# Coupler reflectance from transmission fringes

**Student:** A guide between two reflecting couplers shows fringes when the wavelength is scanned. I can read off the highest and the lowest transmission. Why should their ratio say anything about reflectance, when I know neither the coupling efficiency nor the power that enters?

**Lecturer:** Because both of those multiply the whole curve, and a ratio removes them. The claim is this. Let $r=T_{\max}/T_{\min}$ be the fringe ratio, $R_1$ and $R_2$ the power reflectances of the couplers, and $A$ the single-pass power transmission of the guide. Then

$$\sqrt{R_1R_2}\,A=\frac{\sqrt r-1}{\sqrt r+1}.$$

**Student:** Reflectance seen from which side?

**Lecturer:** From inside the guide, counting the power that returns into the guided mode. Here are the premises.

1. One guided mode carries the light in each direction. The field is linear, steady and monochromatic, so that all round trips interfere coherently.
2. The guide has length $L$ and transmits the power fraction $A=e^{-\alpha L}$ in either direction, with $0<A\le1$.
3. The couplers are passive. Nothing outside sends light back into the guide, and no stray light reaches the detector.
4. Over the scan, $R_1$, $R_2$, $A$ and the coupler transmissions are constant, while the round-trip phase runs through at least $2\pi$.

As conventions, the time factor is $e^{-i\omega t}$, and mode amplitudes are scaled so that their squared modulus is power.

## The field in the guide

**Student:** Then write the field down without skipping the bounces.

**Lecturer:** Four amplitudes hold all the bounces at once. Let $a$ be the forward wave just after coupler 1 and $b$ the forward wave just before coupler 2. Let $c$ be the backward wave just after reflection at coupler 2 and $d$ the backward wave on arrival at coupler 1. Coupler $j$ has the amplitude reflection $s_j=\sqrt{R_j}\,e^{i\theta_j}$. The amplitude transmissions are $t_1$ into the guide and $t_2$ out of it. For an incoming amplitude $e$,

$$a=t_1e+s_1d,\qquad b=\sqrt A\,e^{i\beta L}a,\qquad c=s_2b,\qquad d=\sqrt A\,e^{i\beta L}c,$$

where $\beta$ is the propagation constant of the mode.

**Student:** Why $\sqrt A$ and not $A$?

**Lecturer:** Power is the squared modulus of the amplitude. A pass that multiplies power by $A$ multiplies amplitude by $\sqrt A$. Now insert the last three equations into the first:

$$a=t_1e+s_1s_2A\,e^{2i\beta L}a.$$

The factor in front of $a$ on the right belongs to one round trip. Name its modulus and phase:

$$q=\sqrt{R_1R_2}\,A,\qquad \varphi=2\beta L+\theta_1+\theta_2 .$$

Solving for $a$ gives

$$a=\frac{t_1e}{1-q\,e^{i\varphi}}.$$

**Student:** I object to the $A$ in $q$. A round trip crosses the guide twice, so the loss should enter as $A^2$.

**Lecturer:** The round-trip *power* factor is indeed $R_1R_2A^2$. Interference adds amplitudes, and the round-trip amplitude factor is the square root of that, $\sqrt{R_1R_2}\,A$. Two passes at $\sqrt A$ each give one factor $A$.

**Student:** And the division? The denominator could vanish.

**Lecturer:** It can't, because $q<1$. Light leaves through coupler 2, so $|t_2|^2>0$. A passive coupler obeys $R_2+|t_2|^2\le1$, hence $R_2<1$. With $R_1\le1$ and $A\le1$ this gives $q<1$.

## From field to fringe ratio

**Lecturer:** The outgoing amplitude is $t_2b=t_2\sqrt A\,e^{i\beta L}a$. Divide its squared modulus by the incoming power $|e|^2$:

$$T(\varphi)=\frac{|t_1t_2|^2A}{|1-q\,e^{i\varphi}|^2}=\frac{|t_1t_2|^2A}{1+q^2-2q\cos\varphi}.$$

**Student:** My couplers also radiate into the substrate. Doesn't that spoil it? You can't set $|t_j|^2=1-R_j$.

**Lecturer:** I haven't set it. Radiated power lowers $|t_1t_2|^2$, which stands in the numerator and doesn't depend on $\varphi$. The denominator contains the reflectances and $A$, and it carries all the phase dependence.

The cosine runs from $-1$ to $1$, and $q\ge0$. The denominator is therefore smallest at $\cos\varphi=1$, where it equals $(1-q)^2$, and largest at $\cos\varphi=-1$, where it equals $(1+q)^2$. So

$$T_{\max}=\frac{|t_1t_2|^2A}{(1-q)^2},\qquad T_{\min}=\frac{|t_1t_2|^2A}{(1+q)^2},\qquad r=\left(\frac{1+q}{1-q}\right)^2 .$$

**Student:** The phases $\theta_1$ and $\theta_2$ are unknown, though.

**Lecturer:** They shift the fringes along the wavelength axis. The two extreme values don't contain them.

**Student:** A square root has two signs. Which one do you take?

**Lecturer:** Since $0\le q<1$, the fraction $(1+q)/(1-q)$ is positive, so it equals the positive root $\sqrt r$. Then

$$\sqrt r\,(1-q)=1+q\quad\Longrightarrow\quad \sqrt r-1=q\,(\sqrt r+1)\quad\Longrightarrow\quad q=\frac{\sqrt r-1}{\sqrt r+1}.$$

With $q=\sqrt{R_1R_2}\,A$ this is the stated result.

**Student:** I'd have used the fringe visibility, $V=(T_{\max}-T_{\min})/(T_{\max}+T_{\min})$, and called that $q$. No square roots.

**Lecturer:** Put the extremes in:

$$V=\frac{(1+q)^2-(1-q)^2}{(1+q)^2+(1-q)^2}=\frac{2q}{1+q^2}.$$

For $0<q<1$ the ratio $V/q=2/(1+q^2)$ lies between 1 and 2. Your reading would overstate $q$ by that factor.

The plot below shows $q$ and $V$ against the fringe ratio $r$, which alone determines both. The visibility lies above $q$ for every $r>1$: it is nearly twice as large for weak fringes, and the relative gap narrows as $r$ grows.

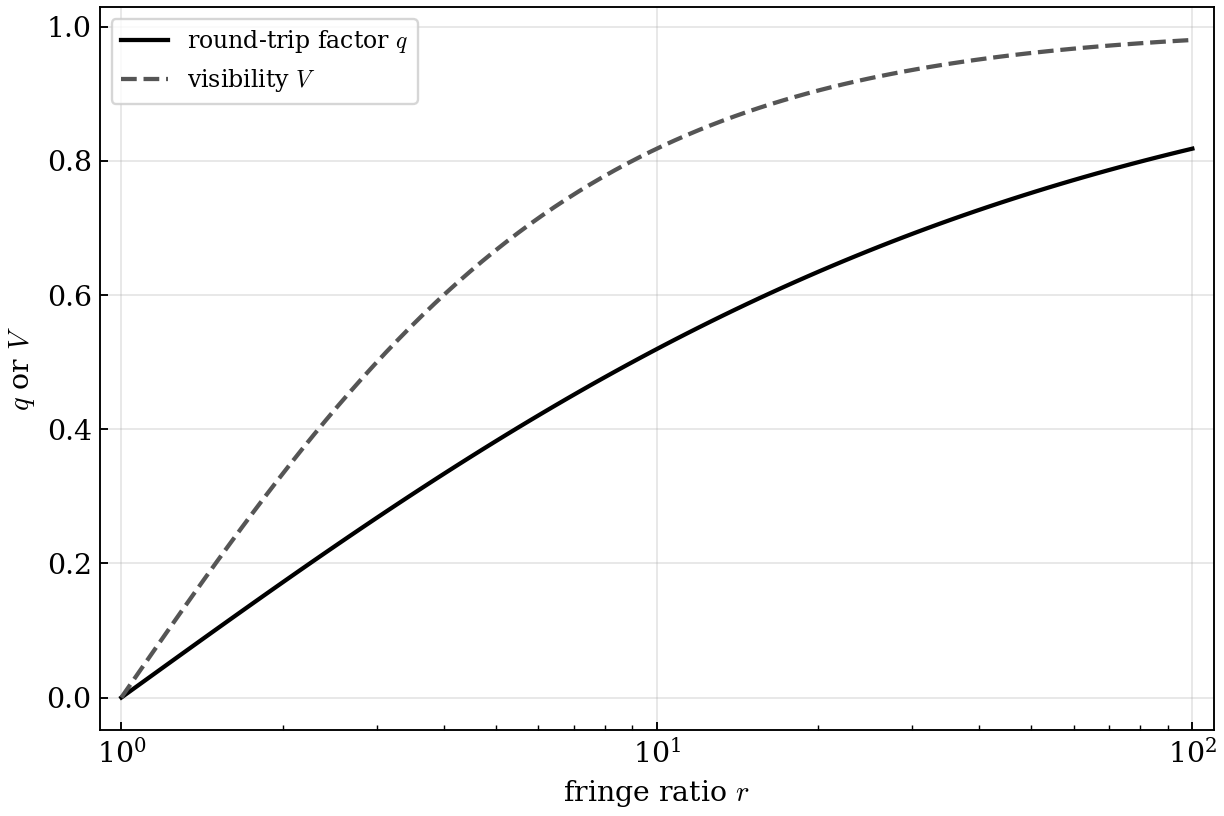

## Separating the couplers from the guide

**Student:** You still have one number and three unknowns.

**Lecturer:** Yes. A single ratio fixes the product $\sqrt{R_1R_2}\,A$. If $A$ is known, it gives the geometric mean $\sqrt{R_1R_2}$. If the couplers are also identical, that mean is the reflectance $R$ of each:

$$R=\frac qA .$$

**Student:** And if I don't know the loss?

**Lecturer:** Take a second guide with the same cross-section, the same loss coefficient $\alpha$ and the same couplers, but another length. Call the lengths $L_a<L_b$. Then $q_a=R\,e^{-\alpha L_a}$ and $q_b=R\,e^{-\alpha L_b}$. Dividing removes $R$:

$$\alpha=\frac{\ln(q_a/q_b)}{L_b-L_a},\qquad R=q_a\,e^{\alpha L_a}.$$

**Student:** Suppose I had kept my $A^2$. Would the two guides have exposed me?

**Lecturer:** Not through $R$. You would have written $q=R\,e^{-2\alpha L}$, found half the true $\alpha$, and then extrapolated with $2\alpha$, so the two errors cancel in $R$. Your loss coefficient would be wrong by a factor of 2. With $A$ known from elsewhere, the error would land in $R$ instead: you would get $q/A^2$, too large by the factor $1/A$.

## How far to scan, and what a reading error does

**Student:** How do I know that my scan reaches a true maximum and a true minimum?

**Lecturer:** Let the phase run through a full $2\pi$. Define the group index by $d\beta/d\omega=n_g/c$, and take $n_g$, $\theta_1$ and $\theta_2$ as constant over the scan. Between the vacuum wavelengths $\lambda$ and $\lambda+\Delta\lambda$ the round-trip phase falls by

$$4\pi n_gL\left(\frac1\lambda-\frac1{\lambda+\Delta\lambda}\right).$$

Setting this equal to $2\pi$ and solving for the period gives

$$\Delta\lambda=\frac{\lambda^2}{2n_gL-\lambda}.$$

At given $\lambda$ and $n_g$ the shorter guide has the wider period, so it sets the scan width.

**Student:** And if my fringe ratio is slightly off?

**Lecturer:** Differentiate the logarithm of $q$:

$$\frac{d\ln q}{d\ln r}=\frac{\sqrt r}{r-1}.$$

For two guides, write $m=L_a/(L_b-L_a)$. Eliminating $\alpha$ gives $\ln R=(1+m)\ln q_a-m\ln q_b$. Let each ratio carry a relative error of at most $\varepsilon$. To first order, the worst case has errors of opposite sign in the two guides:

$$\left|\frac{\delta R}{R}\right|\le\varepsilon\left[(1+m)\frac{\sqrt{r_a}}{r_a-1}+m\frac{\sqrt{r_b}}{r_b-1}\right].$$

## A germanium-on-silicon guide

**Student:** Now give me numbers, and say which of them are invented.

**Lecturer:** Take a model pair of germanium-on-silicon guides with identical couplers. The exercise gives the lengths as 5 mm and 15 mm. The scan starts at 5000 nm and extends upward by 1 nm. The detector voltage is proportional to the transmitted power, and its dark reading has been subtracted. The readings are made up for the exercise:

| Guide | Highest reading (mV) | Lowest reading (mV) | $r$ | $q$ |
|---|---|---|---|---|
| short, $L_a$ | 420 | 280 | 1.50 | 0.101 |
| long, $L_b$ | 185 | 152 | 1.22 | 0.0491 |

**Student:** Check the scan first.

**Lecturer:** With an assumed group index of 4.0, the period is 0.625 nm for the short guide and 0.208 nm for the long one. Both are smaller than the scan width, so each scan contains a maximum and a minimum. The group index has no further part in the calculation.

The two values of $q$ give $\alpha=$ 0.722 cm⁻¹. In decibels, the loss per length is $10\,\alpha/\ln 10$, which is 3.14 dB/cm. The short guide then transmits $A_a=e^{-\alpha L_a}=$ 0.697 in a single pass, and

$$R=\frac{q_a}{A_a}$$

comes to 0.145. Each coupler of the model sends 14.5 % of the guided power back into the guide.

**Student:** Can I trust the last digit?

**Lecturer:** Let each fringe ratio be uncertain by 1 %. The first-order bound on the relative error of $R$ is then 6.21 %. The factor $\sqrt r/(r-1)$ is 2.45 for the short guide and 5.08 for the long one, so a given relative error in $r$ causes a larger relative error in $q$ for the long guide. In the bound on $R$ these factors carry the weights $1+m$ and $m$, and there the short guide contributes more. In absolute terms, the reflectance is 0.145 with a bound of 0.0090 either way.